# Koopmans' theorem for ionisation and attachment

## Premises

**Student:** An orbital energy is an eigenvalue of a one-electron operator, while an ionisation energy is the difference of two many-electron energies. Why should one give the other?

**Lecturer:** The connection follows from four premises.

1. The electrons are non-relativistic, and the nuclei are clamped at the same positions in the neutral system and in its ions. The nuclear repulsion cancels from all differences and is dropped. We use atomic units, and an electron at rest at infinity has zero energy.
2. The one-electron space is spanned by $M$ orthonormal spin orbitals $\varphi_p(x)$, which may be complex. Here $x$ stands for position and spin.
3. The neutral system of $N$ electrons is described by a normalised Slater determinant $\Phi_0$ whose energy $E_0=E(N)$ is stationary under changes of the orbitals within that space. This is the Hartree–Fock solution.
4. The orbitals are frozen: an ion is described by a determinant made from the orbitals of the neutral system, with one taken out or one put in.

The indices $i,j,k,l$ label occupied orbitals, $a,b$ label virtual (unoccupied) ones, and $p,q,r,s$ label either kind. The ionisation energy is $I=E(N-1)-E(N)$ and the electron affinity is $A=E(N)-E(N+1)$.

**Student:** You have three different electron numbers. Don't you need three Hamiltonians?

**Lecturer:** In second quantisation one operator serves for all three. Let $c_p^\dagger$ create an electron in $\varphi_p$ and let $c_p$ remove it, with $c_pc_q^\dagger+c_q^\dagger c_p=\delta_{pq}$ and $c_pc_q+c_qc_p=0$. Then

$$H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,c_p^\dagger c_q^\dagger c_sc_r .\tag{1}$$

Here $h_{pq}$ is the matrix element of the kinetic energy plus the nuclear attraction, and

$$\langle pq|rs\rangle=\iint\frac{\varphi_p^*(x_1)\varphi_q^*(x_2)\,\varphi_r(x_1)\varphi_s(x_2)}{r_{12}}\,dx_1\,dx_2,\qquad \langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .$$

Exchanging the integration variables and taking complex conjugates gives the symmetries

$$\langle pq\|rs\rangle=-\langle qp\|rs\rangle=-\langle pq\|sr\rangle=\langle rs\|pq\rangle^* .$$

Write $\langle X\rangle$ for $\langle\Phi_0|X|\Phi_0\rangle$, and let $n_p$ be 1 for an occupied orbital and 0 for a virtual one. We need two expectation values:

$$\langle c_p^\dagger c_q\rangle=n_p\delta_{pq},\qquad \langle c_p^\dagger c_q^\dagger c_sc_r\rangle=n_pn_q\,(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).\tag{2}$$

**Student:** Where does the minus sign come from?

**Lecturer:** The second expression is the overlap of $c_qc_p\Phi_0$ with $c_sc_r\Phi_0$. It vanishes unless both remove the same pair of distinct occupied orbitals. If they remove the pair in the same order the overlap is 1, and in opposite orders anticommutation makes it $-1$. The first expression is the same argument with one orbital. Inserting (2) in (1) gives

$$E_0=\sum_kh_{kk}+\frac12\sum_{kl}\langle kl\|kl\rangle .\tag{3}$$

The Fock operator $f$ is defined by its matrix

$$f_{pq}=h_{pq}+\sum_k\langle pk\|qk\rangle ,\tag{4}$$

which is Hermitian by the symmetries of the integrals.

## Removing or adding one electron

**Lecturer:** By premise 4 the ions are the one-hole and one-particle determinants

$$\Phi_i=c_i\Phi_0,\qquad \Phi^a=c_a^\dagger\Phi_0 .$$

Each set is orthonormal, because $\langle c_i^\dagger c_j\rangle=\delta_{ij}$ and $\langle c_ac_b^\dagger\rangle=\delta_{ab}$. Call their energy expectation values $E(N-1,i)$ and $E(N+1,a)$. Equation (3) holds for any determinant of orthonormal orbitals if the sums run over its own occupied set, and freezing the orbitals leaves every integral unchanged. Taking out orbital $i$ therefore deletes $h_{ii}$, the terms with $k=i$ and the terms with $l=i$:

$$E(N-1,i)-E_0=-h_{ii}-\frac12\sum_l\langle il\|il\rangle-\frac12\sum_k\langle ki\|ki\rangle=-f_{ii}.\tag{5}$$

The two sums are equal, since swapping both index pairs changes the sign twice.

**Student:** You deleted the term $k=l=i$ twice. Also, $f_{ii}$ contains a sum over $N$ orbitals, although the electron has $N-1$ partners.

**Lecturer:** Antisymmetry gives $\langle ii\|ii\rangle=0$, which answers both objections. The term deleted twice is zero, and in $f_{ii}$ the electron's Coulomb interaction with itself cancels against its exchange with itself. For attachment we add the corresponding terms:

$$E(N+1,a)-E_0=h_{aa}+\frac12\sum_l\langle al\|al\rangle+\frac12\sum_k\langle ka\|ka\rangle=f_{aa}.\tag{6}$$

The orbital $a$ is not among the occupied ones, so no self-term drops out of this sum. Thus $f_{ii}$ describes an electron with $N-1$ partners and $f_{aa}$ an electron with $N$ partners, as removal and attachment require.

**Student:** Then I could remove all the electrons one by one and conclude that $E_0=\sum_kf_{kk}$. But (3) and (4) say that this sum counts the repulsion twice.

**Lecturer:** After the first removal the occupied set has changed, and the Fock matrix of the ion is no longer (4). With $i$ gone, its diagonal element for orbital $j$ is $f_{jj}-\langle ij\|ij\rangle$. Removing both electrons with frozen orbitals therefore costs

$$-f_{ii}-f_{jj}+\langle ij\|ij\rangle .$$

Continuing in this way supplies one such correction for each pair, and these remove the double counting.

## The Hamiltonian among the ionic determinants

**Student:** So far you have diagonal elements of $f$, and I see no eigenvalue. Besides, $H$ might couple $\Phi_i$ to $\Phi_j$, and then a mixture of holes could have a lower energy than any of your determinants.

**Lecturer:** To decide that we need the whole matrix. Move $H$ past the annihilator:

$$\langle\Phi_i|H|\Phi_j\rangle=\langle c_i^\dagger Hc_j\rangle=\langle c_i^\dagger c_jH\rangle+\langle c_i^\dagger[H,c_j]\rangle .$$

The first term is $E_0\delta_{ij}$.

**Student:** That looks as if you used $H\Phi_0=E_0\Phi_0$, which is not among the premises.

**Lecturer:** Let the operators act to the left. The bra $\langle\Phi_0|c_i^\dagger c_j$ is the adjoint of $c_j^\dagger c_i\Phi_0$. For $j\ne i$ this vector vanishes, because orbital $j$ is still occupied, and for $j=i$ it is $\Phi_0$. What remains is $\delta_{ij}\langle H\rangle$, and $\langle H\rangle=E_0$ by definition.

For the second term, the anticommutation rules give, for any orbital $t$,

$$[c_p^\dagger c_q,c_t]=-\delta_{pt}c_q,\qquad [c_p^\dagger c_q^\dagger c_sc_r,c_t]=(\delta_{qt}c_p^\dagger-\delta_{pt}c_q^\dagger)\,c_sc_r .$$

In (1) the two pieces of the second commutator contribute equally, by the antisymmetry of the integrals. Renaming $t$ as $p$, we have

$$[H,c_p]=-\sum_qh_{pq}c_q-\frac12\sum_{qrs}\langle pq\|rs\rangle\,c_q^\dagger c_sc_r .\tag{7}$$

Multiply from the left by $c_i^\dagger$ and use (2):

$$\langle c_i^\dagger[H,c_p]\rangle=-h_{pi}-\frac12\sum_k\big(\langle pk\|ik\rangle-\langle pk\|ki\rangle\big)=-f_{pi}.\tag{8}$$

This holds for occupied and virtual $p$ alike. With $p=j$ it gives

$$\boxed{\langle\Phi_i|H|\Phi_j\rangle=E_0\,\delta_{ij}-f_{ji}}\tag{9}$$

whose diagonal reproduces (5).

**Student:** Does attachment follow by changing a sign?

**Lecturer:** The order of the indices changes as well. Start from

$$\langle\Phi^a|H|\Phi^b\rangle=\langle c_ac_b^\dagger H\rangle+\langle c_a[H,c_b^\dagger]\rangle .$$

Since $c_b\Phi_0=0$, we have $c_bc_a^\dagger\Phi_0=\delta_{ab}\Phi_0$, so the first term is $E_0\delta_{ab}$. The commutator is minus the adjoint of (7) with $p=b$:

$$[H,c_b^\dagger]=\sum_qh_{qb}c_q^\dagger+\frac12\sum_{qrs}\langle rs\|bq\rangle\,c_r^\dagger c_s^\dagger c_q .$$

Anticommuting $c_a$ to the right until it annihilates $\Phi_0$ gives

$$\langle c_ac_q^\dagger\rangle=\delta_{aq},\qquad \langle c_ac_r^\dagger c_s^\dagger c_q\rangle=n_q\,(\delta_{ar}\delta_{sq}-\delta_{as}\delta_{rq}).$$

The second term is therefore $h_{ab}+\frac12\sum_k(\langle ak\|bk\rangle-\langle ka\|bk\rangle)=f_{ab}$, and

$$\boxed{\langle\Phi^a|H|\Phi^b\rangle=E_0\,\delta_{ab}+f_{ab}}\tag{10}$$

## Stationarity and canonical orbitals

**Student:** You still haven't used stationarity. Equations (9) and (10) would hold for any determinant.

**Lecturer:** They do. Stationarity controls the remaining block of $f$, which connects occupied with virtual orbitals. Adding a small amount of one occupied orbital to another leaves the determinant unchanged, and rescaling an orbital changes its norm or phase without changing the energy. The variations left to consider are $\varphi_i\to\varphi_i+\eta\varphi_a$, which turn $\Phi_0$ into $\Phi_0+\eta\,c_a^\dagger c_i\Phi_0$. The added vector is orthogonal to $\Phi_0$, so the norm is unchanged to first order. From $c_a\Phi_0=0$ and (8),

$$\langle c_a^\dagger c_i\Phi_0|H|\Phi_0\rangle=\langle c_i^\dagger c_aH\rangle=-\langle c_i^\dagger[H,c_a]\rangle=f_{ai}.$$

The first-order change of the energy is $\eta^*f_{ai}+\eta f_{ai}^*$. It vanishes for both real and imaginary $\eta$ if and only if

$$f_{ai}=0 .\tag{11}$$

This is Brillouin's theorem. The Fock matrix thus splits into an occupied block and a virtual block.

**Student:** But (11) says nothing about $f_{ij}$. I can mix the occupied orbitals among themselves and get different numbers $f_{ii}$. Which of them is the ionisation energy?

**Lecturer:** Take a unitary mixing $\varphi_j'=\sum_i\varphi_iU_{ij}$. It multiplies $\Phi_0$ by the phase $\det U$, so $E_0$ is unchanged. The occupied orbitals enter (4) through $\sum_k\varphi_k(x)\varphi_k^*(x')$, which is unchanged because $UU^\dagger=1$. The operator $f$ is therefore the same, and its occupied block becomes $U^\dagger fU$. By the spectral theorem we can choose $U$ to make this Hermitian block diagonal. A separate unitary mixing does the same for the virtual block. Together with (11), this gives

$$f\varphi_p=\varepsilon_p\varphi_p$$

within our one-electron space. Such orbitals are called canonical, and the eigenvalues $\varepsilon_p$ are the orbital energies. For canonical orbitals (5) and (6) become Koopmans' theorem:

$$\boxed{E(N-1,i)-E(N)=-\varepsilon_i,\qquad E(N+1,a)-E(N)=\varepsilon_a}\tag{12}$$

The frozen-orbital ionisation energy is $I_i=-\varepsilon_i$, and the frozen-orbital electron affinity is $A_a=-\varepsilon_a$.

**Student:** That sounds like a choice made to get the answer you wanted. The neutral system doesn't distinguish canonical orbitals from any others.

**Lecturer:** The ions do. By (9), the off-diagonal elements of $H$ among the one-hole determinants are $-f_{ji}$. Hence $H$ is diagonal among them if and only if the occupied orbitals are canonical. By (10), it is diagonal among the one-particle determinants if and only if the virtual orbitals are canonical.

For example, start from two canonical orbitals and form $\varphi_1'=\varphi_1\cos\theta+\varphi_2\sin\theta$ and $\varphi_2'=-\varphi_1\sin\theta+\varphi_2\cos\theta$. The two new holes are coupled by

$$\langle\Phi_1'|H|\Phi_2'\rangle=-f_{21}'=(\varepsilon_1-\varepsilon_2)\sin\theta\cos\theta .$$

If the two orbital energies are equal, the coupling vanishes and the rotated orbitals are again canonical. Whatever orbitals you start with, diagonalising (9) gives the eigenvalues $E_0-\varepsilon_i$, because a matrix and its transpose have the same eigenvalues. Diagonalising (10) gives $E_0+\varepsilon_a$. So (12) is also the result of the linear variational method applied to all mixtures of holes, or to all mixtures of added particles.

**Student:** Why does the transpose appear for holes and not for particles?

**Lecturer:** Creation operators transform like orbitals, and annihilation operators transform with the complex conjugate coefficients. Apart from the common phase $\det U$, the new holes are $\Phi_j'=\sum_iU_{ij}^*\Phi_i$. Their Hamiltonian matrix is

$$U^{\mathsf T}\big(E_0\mathbf 1-f^{\mathsf T}\big)U^*=E_0\mathbf 1-\big(U^\dagger fU\big)^{\mathsf T},$$

which is (9) again in the new orbitals. For real orbitals $f$ is symmetric and the order of the indices makes no difference.

**Student:** Suppose I insist on removing an electron from a non-canonical orbital. What does it cost?

**Lecturer:** Expand your normalised orbital in the occupied canonical ones, $\chi=\sum_id_i\varphi_i$. It can be taken as one member of an orthonormal occupied set, so (5) applies:

$$I_\chi=-\langle\chi|f|\chi\rangle=-\sum_i|d_i|^2\varepsilon_i .\tag{13}$$

This weighted mean is at least $-\varepsilon_{\mathrm{HO}}$, where $\varepsilon_{\mathrm{HO}}$ is the highest occupied orbital energy. No mixture of holes lies below $E_0-\varepsilon_{\mathrm{HO}}$. By the same argument with (6), no mixture of added particles lies below $E_0+\varepsilon_{\mathrm{LU}}$, where $\varepsilon_{\mathrm{LU}}$ is the lowest virtual orbital energy.

To measure how strongly your hole couples to the others, let $\sigma^2$ be the sum of the squared moduli of the off-diagonal elements in its row of (9). By (11), $f\chi$ lies in the occupied space, so completeness of the occupied set gives

$$\sigma^2=\langle\chi|f^2|\chi\rangle-\langle\chi|f|\chi\rangle^2=\sum_i|d_i|^2(\varepsilon_i+I_\chi)^2 .\tag{14}$$

It vanishes if and only if $\chi$ is an eigenfunction of $f$.

## What the theorem bounds

**Student:** Then is a canonical hole an eigenstate of $H$?

**Lecturer:** That does not follow, because the space of $N-1$ electrons also contains determinants such as $c_a^\dagger c_kc_j\Phi_0$, with two holes and one particle. Their coupling to $\Phi_i$ is

$$\langle c_j^\dagger c_k^\dagger c_aHc_i\rangle=\langle c_j^\dagger c_k^\dagger c_ac_iH\rangle+\langle c_j^\dagger c_k^\dagger c_a[H,c_i]\rangle=-\langle ia\|jk\rangle .$$

In the first term the bra is zero or a singly excited determinant, so (11) removes it. In the second, insert (7). Its one-electron part gives zero by (2). In its two-electron part $c_a$ forces $q=a$, and (2) leaves $-\frac12(\langle ia\|jk\rangle-\langle ia\|kj\rangle)$. None of our premises makes this integral vanish.

**Student:** So the ion can lower its energy, and $-\varepsilon_{\mathrm{HO}}$ must be an upper bound on the ionisation energy.

**Lecturer:** That depends on which two energies you subtract. Keep $E_0$ for the neutral system, drop premise 4, and give each ion its determinant of lowest energy. The frozen determinant is among the candidates, so these relaxed values obey

$$I_{\mathrm{relaxed}}\le-\varepsilon_{\mathrm{HO}},\qquad A_{\mathrm{relaxed}}\ge-\varepsilon_{\mathrm{LU}} .$$

Now use instead the lowest eigenvalue of $H$ for each electron number, within the same one-electron space. Let these eigenvalues lie below $E_0-\varepsilon_{\mathrm{HO}}$, $E_0$ and $E_0+\varepsilon_{\mathrm{LU}}$ by $\Delta_{N-1}$, $\Delta_N$ and $\Delta_{N+1}$, respectively. Subtraction gives

$$I=-\varepsilon_{\mathrm{HO}}-\Delta_{N-1}+\Delta_N,\qquad A=-\varepsilon_{\mathrm{LU}}+\Delta_{N+1}-\Delta_N .$$

The variational principle makes each $\Delta$ non-negative. They enter with opposite signs, so it supplies no bound on these $I$ and $A$.

## Illustration: 3s ionisation of Mg and 4s ionisation of Ca

**Student:** I want to see the two sides of (12) calculated separately, and what a non-canonical orbital does to the result.

**Lecturer:** Take all-electron models of Mg, with $Z=N=$ 12, and of Ca, with $Z=N=$ 20. Give each occupied subshell one unnormalised Slater function: a spherical harmonic of angular momentum $\ell$ times $u_\mu(r)/r$, where

$$u_\mu(r)=r^{n_\mu}e^{-\zeta_\mu r}$$

and $n_\mu$ now denotes the principal quantum number. The exponents $\zeta_\mu$, in inverse bohr, are assumed parameters, so the results belong to the models.

| Subshell | Mg model | Ca model |
|---|---|---|
| 1s | 11.6 | 19.5 |
| 2s | 3.7 | 6.9 |
| 2p | 3.9 | 8.0 |
| 3s | 1.1 | 3.2 |
| 3p | none | 2.9 |
| 4s | none | 1.1 |

Counting spin and orientation, each space has $M=N$. There is a single determinant for the neutral atom, and premise 3 holds with no iteration. With no virtual orbitals the models describe ionisation and not attachment. The one-hole determinants span their whole space of $N-1$ electrons, so here the canonical holes are eigenstates of $H$.

**Student:** Those functions aren't orthogonal, and (4) assumed orthonormal orbitals.

**Lecturer:** The sum over occupied orbitals in (4) is a projector. In a non-orthogonal basis its coefficients are the elements of the inverse overlap matrix. With $m=n_\mu+n_\nu$ and $\alpha=\zeta_\mu+\zeta_\nu$, the overlap matrix for each $\ell$ is

$$S^{(\ell)}_{\mu\nu}=\int_0^\infty u_\mu u_\nu\,dr=\frac{m!}{\alpha^{m+1}} .$$

Closed subshells make $f$ invariant under rotations and independent of spin. We can therefore treat the s block of one spin by itself, and we write $S$ for $S^{(0)}$. Using $u_\mu'=(n_\mu/r-\zeta_\mu)u_\mu$ in $h_{\mu\nu}=\int_0^\infty(\frac12u_\mu'u_\nu'-Zu_\mu u_\nu/r)\,dr$ gives

$$h_{\mu\nu}=S_{\mu\nu}\left[\frac{n_\mu n_\nu\alpha^2}{2m(m-1)}-\frac{(n_\mu\zeta_\nu+n_\nu\zeta_\mu)\alpha}{2m}+\frac{\zeta_\mu\zeta_\nu}{2}-\frac{Z\alpha}{m}\right].$$

For the repulsion use the Legendre expansion $1/r_{12}=\sum_L(r_<^L/r_>^{L+1})P_L(\cos\gamma)$. Here $r_<$ and $r_>$ are the smaller and larger radius, and $\gamma$ is the angle between the two positions. The radial integrals are

$$R^L(\mu\nu;\kappa\lambda)=\int_0^\infty\!\!\int_0^\infty u_\mu(r_1)u_\nu(r_1)\,\frac{r_<^L}{r_>^{L+1}}\,u_\kappa(r_2)u_\lambda(r_2)\,dr_1\,dr_2 .$$

Put $m'=n_\kappa+n_\lambda$ and $\beta=\zeta_\kappa+\zeta_\lambda$. In the region $r_1>r_2$, substitute $r_1=r_2+y$ and expand $(r_2+y)^{m-L-1}$ by the binomial theorem. The integrals over $y$ and $r_2$ separate and give

$$T_L(m,\alpha;m',\beta)=\sum_{t=0}^{m-L-1}\binom{m-L-1}{t}\frac{t!}{\alpha^{t+1}}\,\frac{(m+m'-1-t)!}{(\alpha+\beta)^{m+m'-t}} .$$

The other region exchanges the roles of the two electrons, so $R^L=T_L(m,\alpha;m',\beta)+T_L(m',\beta;m,\alpha)$.

By the addition theorem, the sum over the orientations of a subshell gives $(2\ell+1)P_\ell(\cos\gamma)/4\pi$. In the Coulomb term both harmonics are taken at the same point, so the density is spherical, $L=0$, and the two spins give the weight $2(2\ell+1)$. In the exchange term one spin contributes. The angular average of $P_\ell P_L$ is $\delta_{\ell L}/(2\ell+1)$, which selects $L=\ell$ with weight 1. The s block of the Fock matrix is thus

$$F_{\mu\nu}=h_{\mu\nu}+\sum_{\ell=0}^{1}\sum_{\kappa\lambda}\big[(S^{(\ell)})^{-1}\big]_{\kappa\lambda}\Big[2(2\ell+1)R^0(\mu\nu;\kappa\lambda)-R^\ell(\mu\kappa;\nu\lambda)\Big],$$

where $\kappa$ and $\lambda$ run over the radial functions of angular momentum $\ell$. The coefficient vectors $C$ of the canonical orbitals solve $FC=\varepsilon SC$ with $C^{\mathsf T}SC=1$. We label the roots 1s, 2s and so on in ascending order and convert with 1 hartree = 27.211 eV.

| Frozen-orbital ionisation energy | Mg model (eV) | Ca model (eV) |
|---|---|---|
| $-\varepsilon_{1s}$ | 1332.7 | 4061.9 |
| $-\varepsilon_{2s}$ | 98.3 | 449.6 |
| $-\varepsilon_{3s}$ | 6.57 | 58.6 |
| $-\varepsilon_{4s}$ | none | 4.94 |

**Student:** Those are the eigenvalues. What about the energy differences?

**Lecturer:** Evaluate (3) for the atom, and again with one electron taken from the outermost canonical s orbital. The terms that involve no s orbital are the same in both and cancel. The difference is 6.57 eV for the 3s hole of the Mg model and 4.94 eV for the 4s hole of the Ca model. These equal $-\varepsilon_{3s}$ and $-\varepsilon_{4s}$, as (12) requires.

**Student:** The outermost Slater function also lies in the occupied space, and it is also labelled 3s or 4s. Why not remove the electron from that?

**Lecturer:** Give that function the index $v$ and normalise it to obtain $\chi$. Let $w$ be the weight $|d_i|^2$ in $\chi$ of the outermost canonical s orbital, whose coefficient vector is $C$. This definition and equations (13) and (14) give

$$w=\frac{(SC)_v^2}{S_{vv}},\qquad I_\chi=-\frac{F_{vv}}{S_{vv}},\qquad \sigma^2=\frac{(FS^{-1}F)_{vv}}{S_{vv}}-I_\chi^2 .$$

| Hole in the outermost Slater function | Mg model | Ca model |
|---|---|---|
| Weight $w$ | 0.965 | 0.951 |
| Removal energy $I_\chi$ (eV) | 9.84 | 7.58 |
| Excess over the canonical value (eV) | 3.27 | 2.64 |
| Coupling $\sigma$ to the other holes (eV) | 17.7 | 12.1 |

**Student:** The atom is in the same state as before, so where does the excess come from?

**Lecturer:** From the weight $1-w$ that your hole has in the inner s orbitals. By (13), each part of that weight adds to the cost in proportion to its orbital's distance below the outermost level. The excess is therefore at least $1-w$ times the gap to the next s level, which gives 3.25 eV for the Mg model and 2.61 eV for the Ca model. Since $\sigma$ is not zero, your hole is coupled to the other s holes through the elements $-f_{ji}$ of (9). Diagonalising that matrix removes the coupling and lowers the removal energy to the Koopmans values: 6.57 eV for 3s in the Mg model and 4.94 eV for 4s in the Ca model.

The removal energy $I_\chi$ and the coupling $\sigma$ from (13) and (14) are plotted against $\theta$ for a hole in $\chi=\varphi_{3s}\cos\theta+\varphi_{2s}\sin\theta$, a mixture of two canonical orbitals of the Mg model with its exponents held fixed. The removal energy rises from $-\varepsilon_{3s}=$ 6.57 eV to $-\varepsilon_{2s}=$ 98.3 eV, and only at these two canonical ends is it stationary and the coupling zero. The vertical line marks the mixture with the same 3s weight as your Slater function, $w=$ 0.965, where the excess over $-\varepsilon_{3s}$ equals the lower bound of 3.25 eV found above.

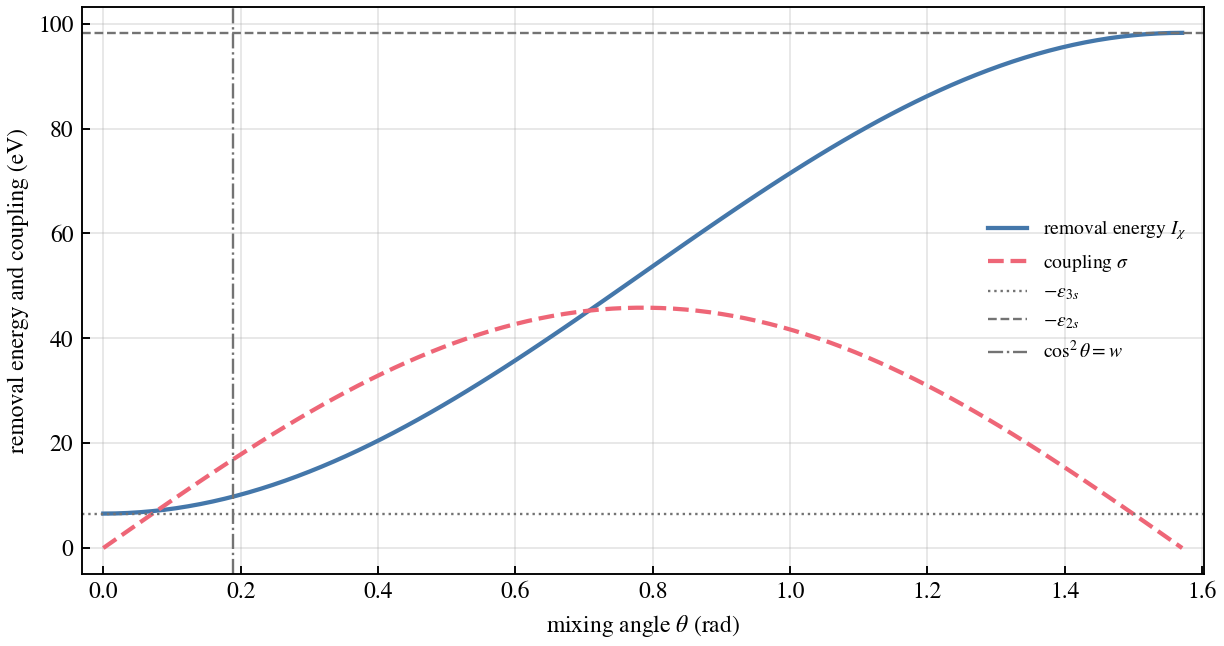

